\textbf{Question.} A memory stack contains a polycrystalline layer of an antiferromagnetic oxide. I model it as a N\'eel antiferromagnet with two equivalent sublattices of localized spins. All material parameters are assumed: spin $S=$ 2.5, $g=$ 2, total spin density $n=$ 2 × 10²⁸\,m$^{-3}$, N\'eel temperature $T_N=$ 400\,K, Curie--Weiss temperature $\theta=$ −500\,K and uniaxial anisotropy constant $K=$ 1000\,J/m$^3$. The easy axes of the grains are distributed isotropically. What are the parallel, perpendicular and grain-averaged susceptibilities at $T=$ 300\,K, and what is the average as $T\to0$? The applied field is $\mu_0H=$ 0.1\,T.

\textbf{Answer.} I use SI volume susceptibilities, $\chi=M/H$, and molecular-field theory. Every grain sees the same $H$; dipolar fields between grains are left out. The weak anisotropy fixes the axis of each grain, but is dropped beside exchange.

\textbf{1. Molecular fields.} With $\lambda$ coupling opposite sublattices and $\gamma$ coupling spins of the same sublattice,
\begin{equation}
\mathbf H_A=\mathbf H-\lambda\mathbf M_B+\gamma\mathbf M_A,\qquad
\mathbf H_B=\mathbf H-\lambda\mathbf M_A+\gamma\mathbf M_B .
\end{equation}
Each sublattice holds $n/2$ spins per volume, so in the paramagnetic state $\mathbf M_A=(C/2T)\mathbf H_A$, with
\begin{equation}
C=\frac{\mu_0 n g^2\mu_B^2S(S+1)}{3k_B}.
\end{equation}
The uniform solution gives $\chi=C/(T-\theta)$. The staggered solution first appears without a field at $T_N$. Hence
\begin{equation}
\theta=-\tfrac12C(\lambda-\gamma),\qquad T_N=\tfrac12C(\lambda+\gamma),\qquad
\lambda=\frac{T_N-\theta}{C}.
\end{equation}
The data give $C=$ 1.83\,K and $\lambda=$ 493.

\textbf{2. Order at the working temperature.} Below $T_N$ and at $H=0$, each sublattice has magnetization $M_0=\tfrac12ng\mu_BS\,m$, where
\begin{equation}
m=B_S(x_0),\qquad x_0=\frac{3S}{S+1}\,\frac{T_N}{T}\,m,
\end{equation}
and the Brillouin function is
\begin{equation}
B_S(x)=\frac{2S+1}{2S}\coth\frac{(2S+1)x}{2S}-\frac1{2S}\coth\frac{x}{2S}.
\end{equation}
The nonzero solution is $x_0=$ 1.96, with $m=$ 0.686 and $M_0=$ 3.18 × 10⁵\,A/m.

\textbf{3. Field perpendicular to the axis.} Both sublattices cant towards $H$ by an angle $\varphi$. Reversing $H$ mirrors the state, so their lengths change at order $H^2$ at the earliest and can be held fixed in linear response. Up to a constant, the energy density is
\begin{equation}
u=(2\mu_0\lambda M_0^2+K)\sin^2\varphi-2\mu_0HM_0\sin\varphi .
\end{equation}
Here the ratio $K/(2\mu_0\lambda M_0^2)$ is 8.0 × 10⁻⁶, so I drop $K$. Minimization gives $\sin\varphi=H/(2\lambda M_0)$. Since $M=2M_0\sin\varphi$,
\begin{equation}
\chi_\perp=\frac1\lambda=\frac{C}{T_N-\theta},
\end{equation}
independent of temperature below $T_N$. Its value is 0.00203.

\textbf{4. Field parallel to the axis.} Now the sublattice lengths change. Linearizing the Brillouin function gives
\begin{equation}
\delta M_A=\frac{Cb}{2T}\left(H-\lambda\,\delta M_B+\gamma\,\delta M_A\right),\qquad
b=\frac{3S}{S+1}B_S'(x_0).
\end{equation}
The same $b$ holds for sublattice $B$, because $B_S'$ is even. Adding the two equations yields $M=(Cb/T)(H+\theta M/C)$, and therefore
\begin{equation}
\chi_\parallel=\frac{Cb}{T-\theta b}.
\end{equation}
With $b=$ 0.416, the denominator is 508\,K and $\chi_\parallel=$ 0.00150.

\textbf{5. Does the axis stay put?} Let $H$ make an angle $\psi$ with the easy axis, and let the spin axis turn by $\phi$ towards $H$. With $\Delta\chi=\chi_\perp-\chi_\parallel>0$, the angle-dependent energy density is
\begin{equation}
f=K\sin^2\phi+\tfrac12\mu_0\Delta\chi H^2\cos^2(\psi-\phi).
\end{equation}
At the minimum $f(\phi)\le f(0)$. Using $\cos^2\psi-\cos^2(\psi-\phi)=-\sin\phi\,\sin(2\psi-\phi)$, this gives
\begin{equation}
|\sin\phi|\le\frac{\mu_0\Delta\chi H^2}{2K},
\end{equation}
which is 0.0021 here. The bound vanishes as $H\to0$, so the initial susceptibility belongs to fixed axes. For $K=0$, by contrast, $f$ is smallest with the spin axis perpendicular to $H$, and every grain would show $\chi_\perp$.

\textbf{6. Average over grains.} A grain with fixed axis contributes $\chi_\parallel\cos^2\psi+\chi_\perp\sin^2\psi$ along $H$. For isotropic axes the mean of $\cos^2\psi$ is $1/3$, so
\begin{equation}
\bar\chi=\tfrac13\chi_\parallel+\tfrac23\chi_\perp .
\end{equation}
At 300\,K this gives $\bar\chi=$ 0.00185.

As $T\to0$, $m\to1$ and $x_0\to\infty$, while $B_S'(x_0)\to S^{-2}e^{-x_0/S}$. Because $x_0$ grows as $1/T$, $b/T\to0$ and $\chi_\parallel\to0$. At $T_N$, $x_0=0$ and $b=1$, so both susceptibilities equal $C/(T_N-\theta)$. Thus
\begin{equation}
\bar\chi(0)=\tfrac23\chi_\perp=\tfrac23\,\bar\chi(T_N).
\end{equation}

On cooling from $T_N$, $\chi_\parallel$ falls towards zero while $\chi_\perp$ stays constant, so the grain average $\bar\chi$ levels off at two thirds of its value at $T_N$. The three susceptibilities are plotted against temperature below $T_N$, with $S=$ 2.5, $g=$ 2, $n=$ 2 × 10²⁸\,m$^{-3}$, $T_N=$ 400\,K and $\theta=$ −500\,K held fixed.

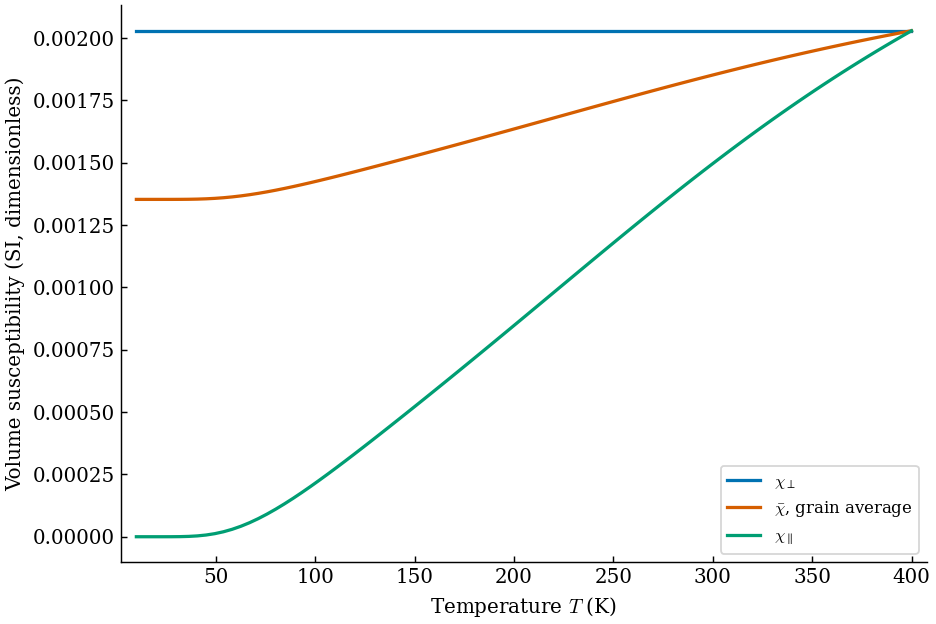

\textbf{Result for the model layer (dimensionless SI):}

\begin{tabular}{ll}
$\chi_\perp$ at 300\,K & 0.00203\\
$\chi_\parallel$ at 300\,K & 0.00150\\
$\bar\chi$ at 300\,K & 0.00185\\
$\bar\chi$ as $T\to0$ & 0.00135
\end{tabular}